# How does the floating potential of a particle in a plasma scale?

I am modelling a carbon particle in a low-pressure acetylene–hydrogen plasma. Is its potential a fixed multiple of the electron temperature? Which parameters control it, and what happens when they become very small or very large?

## Answer

The multiple is not fixed: it depends on two dimensionless numbers.

### Premises

Take an isolated sphere of radius $a$ at rest, with uniform surface potential $\phi$ relative to the distant plasma. Electrons and singly charged positive ions arrive from drift-free Maxwellians with densities $n_{e,i}$, temperatures $T_{e,i}$ and masses $m_{e,i}$. Orbits are collisionless and unmagnetised, with no effective-potential barrier outside the surface (the orbital-motion limit). Every arriving charge sticks, nothing is emitted, and the particle's charge is continuous. If $n_e<n_i$, the remaining negative background charge does not reach the sphere.

### Dimensional analysis and current balance

With elementary charge $e$ and Boltzmann constant $k$, these quantities form five groups:

$$y=-\frac{e\phi}{kT_e},\quad \tau=\frac{T_i}{T_e},\quad \frac{m_i}{m_e},\quad \frac{n_e}{n_i},\quad n_ea^3.$$

Conservation of energy and angular momentum gives a carrier of charge $q$ and initial energy $E$ the cross-section $\pi a^2(1-q\phi/E)$, or zero if this is negative. For $y\ge0$, Maxwellian averaging with $x=E/kT$ and $\bar v=\sqrt{8kT/\pi m}$ gives the current magnitudes

$$I_e=\pi a^2en_e\bar v_e\int_y^\infty(x-y)\exp(-x)\,dx=\pi a^2en_e\bar v_e\exp(-y),$$

$$I_i=\pi a^2en_i\bar v_i\int_0^\infty(x+y/\tau)\exp(-x)\,dx=\pi a^2en_i\bar v_i(1+y/\tau).$$

The particle floats when they are equal:

$$\exp(-y)=\frac{n_i}{n_e}\sqrt{\frac{T_im_e}{T_em_i}}\left(1+y\frac{T_e}{T_i}\right).$$

Radius and absolute density cancel, and the mass and density ratios merge into $\Lambda=(n_e/n_i)\sqrt{m_i/m_e}$. With $z=\Lambda\sqrt\tau$,

$$(y+\tau)\exp y=z\quad\Rightarrow\quad y=W(z\exp\tau)-\tau,\tag{1}$$

where $W$ is the principal Lambert function, $W(s)\exp W(s)=s$. The particle is negative for $\Lambda>\sqrt\tau$. Implicit differentiation gives

$$\frac{\partial y}{\partial\ln\Lambda}=\frac{y+\tau}{1+y+\tau},\qquad \frac{\partial y}{\partial\ln\tau}=\frac{y-\tau}{2(1+y+\tau)}.\tag{2}$$

### Varying the temperature ratio

**Cold ions, $\tau\ll y$.** Put $y=w+\delta$ with $w=W(z)$. Linearising (1) at fixed $z$ gives $(1+w)\delta+\tau=0$, so

$$y=w-\frac{\tau}{1+w}+O(\tau^2).$$

For $z\ll1$, $w=z-z^2+\dots$, so as $\tau\to0$ at fixed $\Lambda$,

$$y=\Lambda\sqrt\tau-(1+\Lambda^2)\tau+\dots$$

As $T_i\to0$ at fixed $T_e$, the potential vanishes because the ion current at fixed negative $\phi$ grows as $T_i^{-1/2}$. For $\Lambda\gg1$, the crossover out of the power law $y\simeq\Lambda\sqrt\tau$ lies at $z\sim1$, or $\tau\sim\Lambda^{-2}$.

**Hot ions, $\tau\gg y$.** Write (1) as $y+\ln(1+y/\tau)=\ell$, with $\ell=\ln(\Lambda/\sqrt\tau)$. Expanding the logarithm and inverting gives, for $0\le\ell\ll1+\tau$,

$$y=\frac{\tau\ell}{1+\tau}+\frac{\tau\ell^2}{2(1+\tau)^3}+\dots\tag{3}$$

If also $\tau\gg1$, then $y\simeq\ell(1-1/\tau)$: the logarithm of the thermal flux ratio, reduced by ion focusing.

**Crossover.** By (2), $y$ rises with $\tau$ until $\tau=y$ and then falls. There (1) becomes $2\sqrt y\exp y=\Lambda$, so the maximum at fixed $\Lambda$ is

$$y_{\max}=\tfrac12W(\Lambda^2/2).$$

### Varying the mass and density ratios

**Large $\Lambda$.** Equation (1) reads $(y+\tau)+\ln(y+\tau)=L$, with $L=\tau+\ln z$. Iteration for $L\gg1$ gives

$$y=L-\ln L+\frac{\ln L}{L}-\tau+\dots\tag{4}$$

Heavier ions therefore raise $y$ logarithmically.

**Small $\Lambda$.** Near $\Lambda=\sqrt\tau$, (3) shows that $y$ falls to zero linearly in $\ell$. Below this threshold the particle is positive and the species exchange roles: $\Lambda(1-y)=\sqrt\tau\exp(y/\tau)$. This is (1) for $-y/\tau$ with both parameters inverted, so

$$y(\Lambda,\tau)=-\tau\,y(1/\Lambda,1/\tau).$$

With $M=1/\tau-\ln z\gg1$, (4) then gives $y=1-\tau(M-\ln M+\ln M/M+\dots)$.

### Where the radius enters

Define the Debye length by $\lambda_D^{-2}=(e^2/\varepsilon_0k)(n_e/T_e+n_i/T_i)$. For $a\ll\lambda_D$ the capacitance is $4\pi\varepsilon_0a$, and the number of excess electrons is

$$Z=\frac{a}{a_1},\qquad a_1=\frac{e^2}{4\pi\varepsilon_0kT_e\,y}.$$

Continuous charge requires $Z\gg1$, so this linear scaling rests on $a_1\ll a\ll\lambda_D$.

### Numbers for a model acetylene–hydrogen plasma

Assume $kT_e$ = 3 eV, $T_i$ = 300 K, $n_i$ = 10¹⁶ m⁻³, $a$ = 50 nm and the density ratios tabulated below. Assume one ion species at a time, C₂H₂⁺ (26 amu) or H₃⁺ (3 amu). Then $\tau$ = 0.00862, and the model gives:

| Ion | $n_e/n_i$ | $z$ | $y$ from (1) | $w$ | $\phi$ (V) | $Z$ |
|---|---|---|---|---|---|---|
| C₂H₂⁺ | 1 | 20.2 | 2.209 | 2.212 | −6.63 | 230 |
| H₃⁺ | 1 | 6.86 | 1.509 | 1.513 | −4.53 | 157 |
| C₂H₂⁺ | 0.1 | 2.02 | 0.853 | 0.857 | −2.56 | 88.8 |
| C₂H₂⁺ | 0.01 | 0.202 | 0.163 | 0.170 | −0.489 | 17.0 |

Every row has $y>10\tau$, placing it in the cold-ion regime. For the first row, $a_1$ = 0.217 nm and $\lambda_D$ = 11.9 µm bracket the radius. Its $\Lambda$ = 218 allows at most $y_{\max}$ = 4.00, and the logarithmic expansion (4) gives $y\approx$ 2.27.

Depleting electrons in the C₂H₂⁺ plasma reaches the crossover $z=1$ at $n_e/n_i$ = 0.0495, and reverses the sign of the potential at $n_e/n_i$ = 4.26 × 10⁻⁴.

Finally, at fixed $T_i$ and densities, (2) gives

$$\frac{\partial\ln|\phi|}{\partial\ln T_e}=1-\frac{y-\tau}{2y(1+y+\tau)},$$

which is 0.845 for the first row. There the magnitude of the potential grows more slowly than in proportion to $T_e$.

Far from being a fixed multiple, $y$ climbs from nearly zero to $y_{\max}$ = 4.00 and then falls as $\tau$ increases, with $\Lambda$ held at the first row's value of 218. The full solution (1) follows the cold-ion form $w=W(z)$ well to the left of the maximum and approaches the leading term of the hot-ion expansion (3) to its right. The model plasma, at $\tau$ = 0.00862, lies on the rising branch, where hotter electrons mean a smaller $\tau$ and hence a smaller $y$.

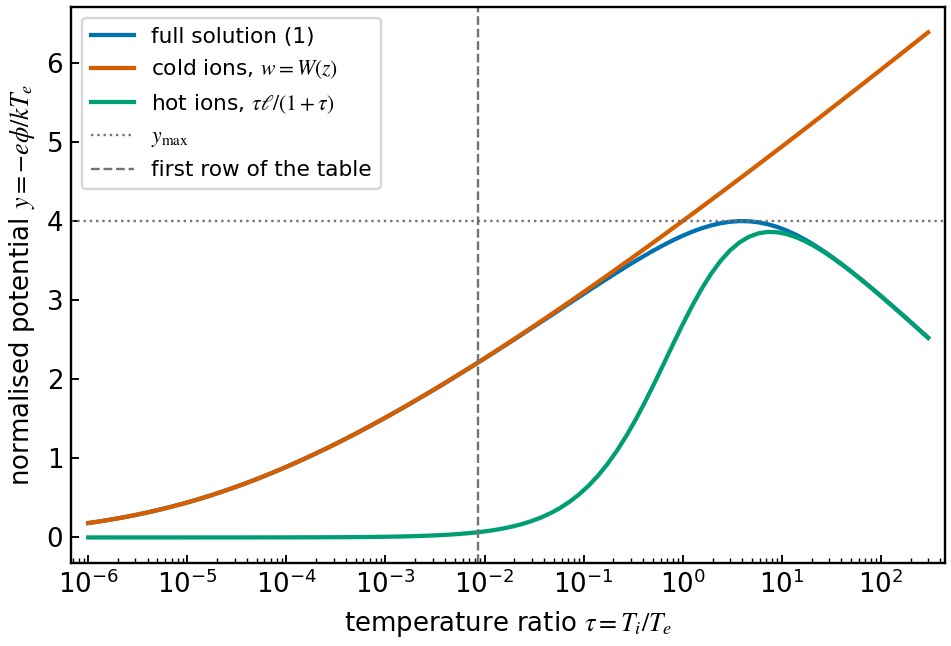

